# Which way does the void barrier move?

**Question.** A copper line under a flat silicon nitride layer carries a hydrostatic tension of 300 MPa at 293 K. Predict the sign and size of the change in the barrier for void nucleation at the Cu/SiN interface when, one at a time, (a) the tension rises by 20%, (b) the work of adhesion rises by 20%, (c) the copper surface energy falls by 10%, (d) the line is heated by 10 K, (e) a current flows.

**Student:** If tension favours a void, why is there a barrier to change?

**Lecturer:** The gain grows with volume and the cost with area, so the cost wins for small voids. Treat the copper as a continuum with isotropic surface energy $\gamma$. Treat the nitride as a rigid plane, with energy per area $\gamma_s$ when bare and $\gamma_i$ when covered by copper. Count the tension $\sigma$ positive and hold it constant while the void forms. Atoms leaving a void of volume $V$ are deposited at sinks in the stressed copper, so the stress does work $\sigma V$. The model's free energy consists of this work and the surface terms:

$$\Delta G=-\sigma V+\gamma A+(\gamma_s-\gamma_i)B .$$

Here $A$ is the curved area of the void and $B$ the area of bared nitride. The void is a spherical cap of radius of curvature $r$ and height $h=r(1-\cos\theta)$, with the contact angle $\theta$ measured inside the void. Define the work of adhesion $W=\gamma+\gamma_s-\gamma_i$ and take $0<W<2\gamma$.

**Student:** You have chosen a cap, but nothing fixes its angle.

**Lecturer:** The energy does. Geometry gives $V=\pi h^2(3r-h)/3$, $A=2\pi rh=B+\pi h^2$ and $B=\frac{2}{h}V-\frac{\pi}{3}h^2$, so

$$\Delta G=-\sigma V+\frac{2}{h}WV+\frac{\pi}{3}(3\gamma-W)h^2 .$$

At fixed $V$, the minimum over $h$ satisfies $V=\pi(3\gamma-W)h^3/(3W)$. Comparison with the geometric volume gives $h/r=W/\gamma$, which is Young's condition:

$$\cos\theta=1-\frac{W}{\gamma}=\frac{\gamma_i-\gamma_s}{\gamma}.$$

For caps of this angle, $\Delta G=\pi(3\gamma-W)\,[h^2-\sigma h^3/(3W)]$. The maximum lies at $r^*=2\gamma/\sigma$, or $h^*=r^*W/\gamma$, and its height is the barrier:

$$\Delta G^*=\frac{4\pi W^2(3\gamma-W)}{3\sigma^2}=\frac{16\pi\gamma^3}{3\sigma^2}\,f,\qquad f=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.$$

Assume $\gamma$ = 1.5 J/m² and $W$ = 1.0 J/m², so that our numbers belong to a model interface. Then $\theta$ = 70.5°, $f$ = 0.259, $r^*$ = 10 nm and $\Delta G^*$ = 1017 eV.

**Student:** Any change will alter the critical void too. How can I predict a sign without recalculating its size and shape?

**Lecturer:** At the critical void, $\Delta G$ is stationary in both size and shape, so their readjustment drops out at first order. What remains is

$$d(\Delta G^*)=-V^*\,d\sigma+A^*\,d\gamma+B^*\,d(\gamma_s-\gamma_i),$$

where stars mark the critical void. Its volume and both areas are positive, and that settles the signs.

## (a) More tension

**Student:** Then the barrier falls. But the work term is linear in $\sigma$, so why does the barrier go as an inverse square?

**Lecturer:** Both $r^*$ and $h^*$ scale as $1/\sigma$ while the angle stays put. Hence $V^*\propto\sigma^{-3}$, and $\Delta G^*=\sigma V^*/2\propto\sigma^{-2}$. To first order, the fractional fall of the barrier is twice the fractional rise of the tension.

## (b) Stronger adhesion

**Lecturer:** Now raise $W$ by lowering $\gamma_i$, keeping $\gamma$ and $\gamma_s$ fixed.

**Student:** The critical radius contains no $W$. I expect no effect.

**Lecturer:** The curvature is unchanged, but $\theta$ opens, so the void is a larger part of the same sphere. Baring the nitride costs more, and the barrier rises at the rate $B^*=4\pi W(2\gamma-W)/\sigma^2$. In relative terms,

$$\frac{\partial\ln\Delta G^*}{\partial\ln W}=\frac{3(2\gamma-W)}{3\gamma-W},$$

which is 1.71 here. This exponent tends to two for weak adhesion and to zero as $W\to2\gamma$, where the void becomes a full sphere and bares no nitride.

## (c) Lower surface energy

**Student:** This one I can read off. The barrier goes as $\gamma^3$, so it falls by 27.1%.

**Lecturer:** That holds the angle fixed. If $\gamma_s$ and $\gamma_i$ stay fixed instead, lowering $\gamma$ increases $|\cos\theta|$. Our angle is acute, so it closes to 68.3°, and $f$ falls as well. The full rate is $A^*=8\pi\gamma W/\sigma^2$, which gives

$$\left.\frac{\partial\ln\Delta G^*}{\partial\ln\gamma}\right|_{\gamma_s,\gamma_i}=\frac{6\gamma^2}{W(3\gamma-W)}=3+\frac{3(\gamma-W)(2\gamma-W)}{W(3\gamma-W)} .$$

The exponent exceeds three for an acute angle, where $W<\gamma$, and lies below three for an obtuse one. Ours is 3.86, and the barrier falls by 33.9%.

## (d) Heating

**Student:** Surely heating helps nucleation. The barrier has no temperature in it, and $k_BT$ grows.

**Lecturer:** At fixed stress and surface energies, yes. But let the copper be elastic and bonded inside a rigid enclosure that does not expand, with the surface energies still fixed. Thermal expansion then relieves the tension:

$$\frac{d\sigma}{dT}=-3K\alpha,\qquad K=\frac{C_{11}+2C_{12}}{3},$$

with $K$ the bulk modulus of a cubic crystal and $\alpha$ its linear expansion coefficient. Compiled values for copper are $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa (Blaschke), and $\alpha$ = 16.5 ppm/K (Kaye and Laby). Held constant over the interval, they give $K$ = 136.9 GPa and a loss of 6.78 MPa per kelvin in this enclosure. The two effects compete:

$$\frac{d}{dT}\ln\frac{\Delta G^*}{k_BT}=\frac{6K\alpha}{\sigma}-\frac1T .$$

The first term is 0.0452 per kelvin and outweighs the second, 0.00341 per kelvin. Heating by 10 K lowers the tension to 232 MPa and *raises* $\Delta G^*/(k_BT)$ by 61.4%.

## (e) A current

**Student:** There is no current in the formula either.

**Lecturer:** We let it act through the local stress. Take a line of length $L$ whose ends block the flow of atoms, with $x$ running from cathode to anode. The electron wind pushes each atom toward the anode with force $ze\rho j$. Here $z$ is the magnitude of the effective charge number, $e$ the elementary charge, $\rho$ the resistivity and $j$ the magnitude of the current density.

An atom of volume $\Omega$ has the stress-dependent chemical potential $-\Omega\sigma$, so it also feels a force $\Omega\,d\sigma/dx$. In the steady state the two cancel, and the stress falls linearly along the line. If atoms are conserved and the stress change is proportional to their local loss, the mean stress keeps its initial value. The ends therefore shift by

$$\Delta\sigma=\pm\frac{ze\rho jL}{2\Omega},$$

with the plus sign at the cathode. Assume $z$ = 5, $\rho$ = 2 × 10⁻⁸ Ω m and $\Omega$ = 0.012 nm³. For $L$ = 100 µm and $j$ = 10⁹ A/m², the shift is 66.8 MPa. Both ends remain in tension; the barrier falls at the cathode and rises at the anode.

## Prediction against calculation

**Lecturer:** The first-order estimate is the exponent times the fractional change in $\sigma$, $W$ or $\gamma$. The calculated change uses the full barrier formula.

| Change | First-order estimate (%) | Calculated change (%) | New barrier (eV) |
|---|---|---|---|
| (a) More tension | -40.0 | -30.6 | 706 |
| (b) Stronger adhesion | 34.3 | 35.8 | 1380 |
| (c) Lower surface energy | -38.6 | -33.9 | 672 |
| (d) Heating in the enclosure | 45.2 | 66.9 | 1697 |
| (e) Current, cathode end | -44.5 | -33.1 | 680 |
| (e) Current, anode end | 44.5 | 65.4 | 1682 |

**Student:** The signs agree, but the two ends have equal and opposite stress shifts and unequal responses.

**Lecturer:** The function $\sigma^{-2}$ is convex, so it lies above its tangent. When the stress changes, the linear estimate overstates a fall of the barrier and understates a rise.

Both calculated curves bend upward, away from their straight first-order estimates, when we plot the change in the barrier at each end against the current density, with $L$ = 100 µm and a mean tension of 300 MPa. At small currents the two ends respond almost equally and oppositely. By $j$ = 10⁹ A/m², the barrier has risen by 65.4% at the anode but fallen by only 33.1% at the cathode.

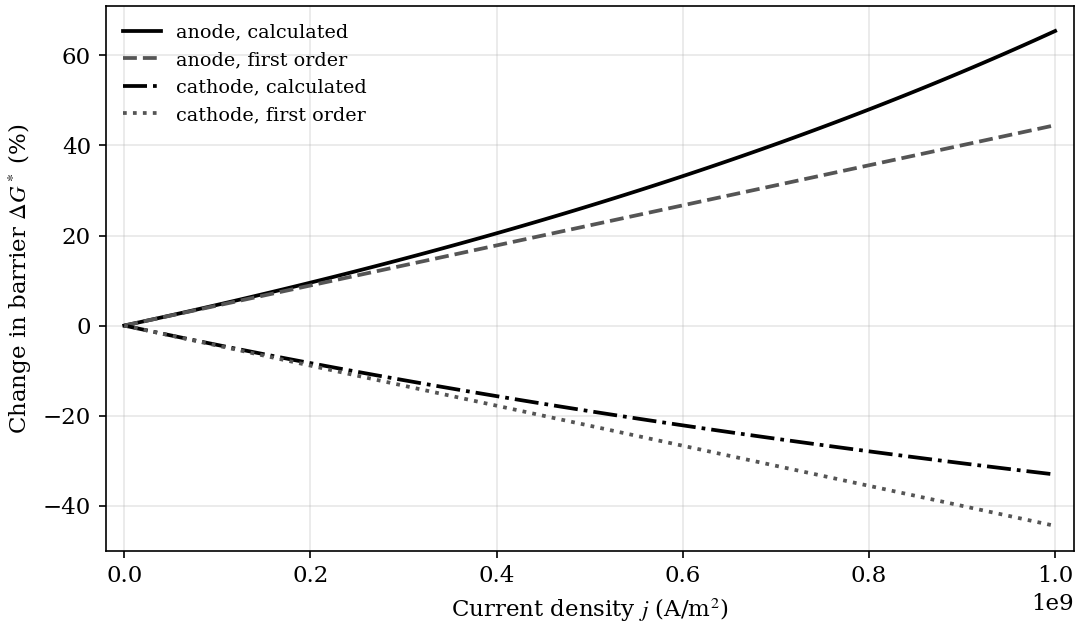

**Student:** And does any of these reductions bring the barrier down to the thermal scale?

**Lecturer:** No. It starts at 4.0 × 10⁴ times $k_BT$, and the lowest entry in the table is still 2.7 × 10⁴ times $k_BT$. By the inverse-square law, reaching 50 $k_BT$ at 293 K through tension alone would take 8.5 GPa at this model interface.